INDIRECT ELECTRONIC INTERACTION OF ADATOM PAIRS ON GRAPHENE: HOPPING AND ADATOM COUPLING FROM TWO PAIR ENERGIES

Statement

Two identical adatoms sit on top of graphene atoms 1 and 2. Each has one orbital of energy ε_a, coupled by a real matrix element V to the orbital of the carbon atom below it. The adatoms have no direct coupling, the lattice is rigid, and the electrons are independent, with two spin states per orbital. At zero temperature and fixed Fermi energy E_F the Einstein–Schrieffer pair interaction is

E_pair = (2/π) Im ∫ ln[1 − V⁴ G_aa² G_12 G_21] dE, from −∞ to E_F,
G_aa = 1/(E − ε_a − V² G_0).

Here G_0 and G_12 are retarded Green functions of clean graphene, on one atom and between the two atoms. E_pair is the energy of the pair minus that of two isolated adatoms, so a negative value means attraction.

The model used below has hopping −t between nearest carbon atoms (t > 0), and ε_a = E_F = 0 at the Dirac point. These two zeros are assumed. Write v = V/t, and let y > 0 be an imaginary energy in units of t. Two pairs are compared:

opposite sublattices, nearest neighbours: E_opp = −t P(v)
same sublattice, second neighbours: E_same = +t S(v)

P(v) = (2/π) ∫ ln(1 + p²Q²) dy
S(v) = −(2/π) ∫ ln(1 − s²Q²) dy
Q = v²/(y + v²g), p = (1 − yg)/3, s = [(3 + y²)g − y]/6

All y integrals run from 0 to ∞. The function g(y) is

g = y / [M (1 + y²)^(3/4) (9 + y²)^(1/4)],
κ = sin(φ/2), φ = 3 arctan y − arctan(y/3),

where M is the arithmetic–geometric mean of 1 and κ. It is the common limit reached from a = 1 and b = κ when a and b are repeatedly replaced by (a + b)/2 and √(ab). The numbers below use the value of a after five steps. P and S are positive: the opposite-sublattice pair attracts and the same-sublattice pair repels.

The inverse problem

The following pair energies were made for this exercise and rounded as data are:

E_opp = −1.12 eV, rounding error at most 0.005 eV
E_same = 0.069 eV, rounding error at most 0.0005 eV

Find t and V, and the bounds that rounding places on them.

Solution

The hopping cancels from the ratio r = E_same/|E_opp| = S(v)/P(v). The data give r = 0.0616. The forward formulas give

v | P | S | S/P
1 | 0.287 | 0.0124 | 0.0431
1.5 | 0.417 | 0.0255 | 0.0611
2 | 0.510 | 0.0369 | 0.0723

The given ratio lies between the first and last entries of the final column. Since S/P is continuous, a solution exists between v = 1 and v = 2. Define the logarithmic slopes

α = d ln P/d ln v, β = d ln S/d ln v.

Newton's method in ln v replaces v by

v exp{ln[r P(v)/S(v)]/(β − α)}.

Started at v = 1.5, it converges to

v = 1.52, with P = 0.421 and S = 0.0259.

The scale then follows from the attractive pair:

t = |E_opp|/P = 2.66 eV
V = vt = 4.04 eV

The repulsive energy computed from these parameters, tS, reproduces the given E_same.

Solving for v and t amounts to finding the one hopping that fits both pair energies, so the figure plots t = |E_opp|/P(v) and t = E_same/S(v) against v, with E_opp = −1.12 eV and E_same = 0.069 eV held fixed. The two curves cross at v = 1.52 and t = 2.66 eV. Both fall as v grows, the one from the same-sublattice pair more steeply.

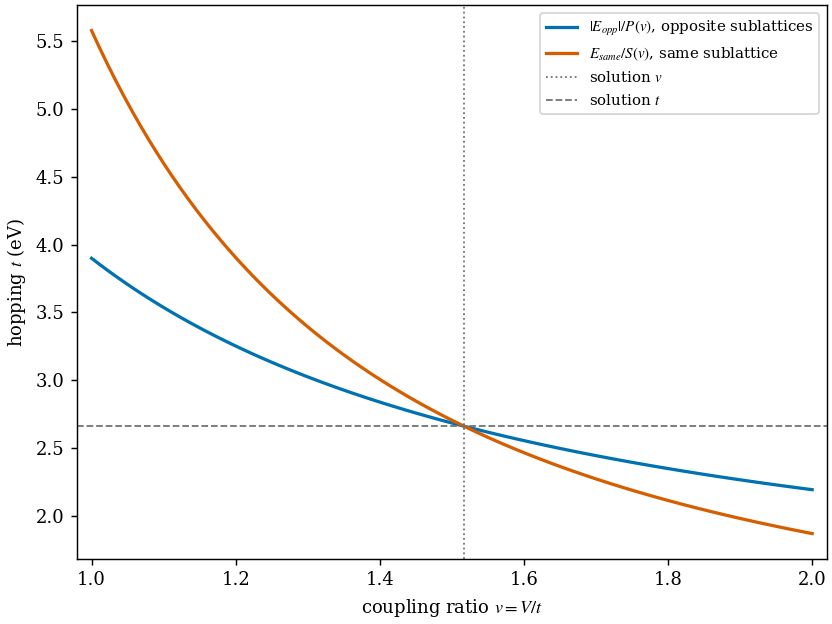

Error rule

Let η_o and η_s be small relative changes of |E_opp| and E_same. To first order,

δv/v = (η_s − η_o)/(β − α)
δt/t = (β η_o − α η_s)/(β − α)
δV/V = [(β − 1) η_o + (1 − α) η_s]/(β − α)

At the solution α = 0.780 and β = 1.46. The rounding bounds are |η_o| ≤ 0.45 % and |η_s| ≤ 0.72 %. Since 0 < α < 1 < β, the largest first-order errors are

|δv|/v ≤ (η_o + η_s)/(β − α) = 1.7 %
|δt|/t ≤ (β η_o + α η_s)/(β − α) = 1.8 %
|δV|/V ≤ [(β − 1) η_o + (1 − α) η_s]/(β − α) = 0.54 %

where η_o and η_s on the right stand for their bounds. In energies, t is uncertain by 0.048 eV and V by 0.022 eV.

V has a smaller relative bound than either t or v. The reason is in the signs. A change in either energy alone moves v and t in opposite directions, and these changes partly cancel in the product V = vt. The extreme values of t occur when η_o and η_s have opposite signs, those of V when the signs agree. The two bounds therefore can't be reached together.

If the data errors are instead independent, with relative standard deviations σ_o and σ_s, the first-order variances are

var(ln t) = (β²σ_o² + α²σ_s²)/(β − α)²
var(ln V) = [(β − 1)²σ_o² + (1 − α)²σ_s²]/(β − α)².

Proof of the pair formula

Take a finite periodic piece of graphene first. Eliminating its orbitals from det(E − H) leaves a factor E − ε_a − V²G_0 for one adatom. For two adatoms it leaves the two-by-two determinant

(E − ε_a − V²G_0)² − V⁴G_12G_21.

Let det_n belong to the system with n adatoms. Then

D = det_2 det_0/det_1² = 1 − V⁴G_aa²G_12G_21.

The density of states per spin is −(1/π) Im d ln det(E − H)/dE, taken at E + i0. The density left after subtracting two isolated adatoms is therefore Δρ = −(1/π) Im d ln D/dE. At fixed E_F the interaction is

E_pair = 2 ∫ (E − E_F) Δρ dE, from −∞ to E_F.

Integration by parts gives the stated formula. The boundary term vanishes at E_F through the factor E − E_F, and at −∞ because ln D falls at least as fast as |E|⁻⁶. The limit of a large piece gives the result for graphene. For E_F = 0 the weight E − E_F is E itself, so the interaction is also the difference of the summed orbital energies.

Proof of the two signs

D has neither zeros nor poles above the real axis, because the eigenvalues of H are real. With E_F = 0 the contour from −∞ to 0 can be turned onto the positive imaginary axis. The distant arc contributes nothing, and the singularity of ln D at zero is at most logarithmic. Hence

E_pair = −(2/π) t ∫ ln D(iyt) dy, from 0 to ∞,

where D(iyt) is real, as shown next.

Measure energies in t. Graphene's H connects different sublattices, so H² connects equal ones. From 1/(iy − H) = −(iy + H)/(y² + H²) it follows that G_0 = −ig with g > 0, that G_12 is real for opposite sublattices, and that it is imaginary for the same sublattice. Also G_aa = −i/(y + v²g), whose square is negative. Writing G_12 = p in the first case and G_12 = is in the second gives

D_opp = 1 + p²Q², D_same = 1 − s²Q².

The operator 1/(y² + H²) is positive definite, so the Cauchy–Schwarz inequality gives |s| < g. Since Q < 1/g, it follows that 0 < D_same ≤ 1. The logarithms then have the signs stated above.

Proof of the expressions for p and s

Write (E − H)G = 1 on atom 1. Its three neighbours are equivalent, so EG_0 + 3p = 1. With E = iy this is p = (1 − yg)/3.

Now write the same equation on a neighbour of atom 1. That neighbour is bonded to atom 1 and to two of its second neighbours, so Ep + G_0 + 2is = 0. Hence s = (g − yp)/2 = [(3 + y²)g − y]/6.

A periodic piece of two by two unit cells tests these steps by diagonalisation. Its hopping matrix has eigenvalues ±3 once and ±1 three times, so g = [y/(y² + 9) + 3y/(y² + 1)]/4. For v = 1.5, the sums of occupied eigenvalues give E_opp = −0.508 t and E_same = 0.0216 t. The integrals with this g give the same values.

Proof of the closed form of g

In reciprocal space the squared eigenvalues are 1 + 4c² + 4c cos b, with c = cos a and independent, uniformly distributed angles a and b. Averaging y/(y² + H²) over b leaves

g = (2y/π) ∫ da/√[(y² + 1 + 4c²)² − (4c)²], from 0 to π/2.

Put u = tan a. The integral becomes ∫ du/√(A²u⁴ + 2Bu² + C²) from 0 to ∞, with

A = y² + 1, C² = (y² + 1)(y² + 9), B = y⁴ + 6y² − 3.

Rescaling u by √(C/A) and then setting the new variable equal to tan(θ/2) gives K/√(AC), where K = ∫ dθ/√[1 − (1 − κ²) sin²θ] from 0 to π/2 and κ² = (1 + B/AC)/2. The identity

(1 + iy)³(3 − iy) = −B + 8iy

has modulus AC and phase φ, so B/AC = −cos φ and κ = sin(φ/2). Gauss's formula K = π/(2M) completes the proof.

Proof of the error rule

The logarithms of the data are ln|E_opp| = ln t + ln P(v) and ln E_same = ln t + ln S(v). Their differentials are

η_o = δt/t + α δv/v
η_s = δt/t + β δv/v.

Subtracting gives δv/v, back-substitution gives δt/t, and their sum is δV/V. The slopes come from differentiating under the integral, using d ln Q/d ln v = 2y/(y + v²g):

α = (8/πP) ∫ y p²Q²/[(1 + p²Q²)(y + v²g)] dy
β = (8/πS) ∫ y s²Q²/[(1 − s²Q²)(y + v²g)] dy

As a test of linearity, let |E_opp| rise and E_same fall by their full rounding bounds. The parameters shifted by the first-order rule, inserted in the full forward formulas, return both shifted energies. The larger of the two relative deviations is 0.06 %.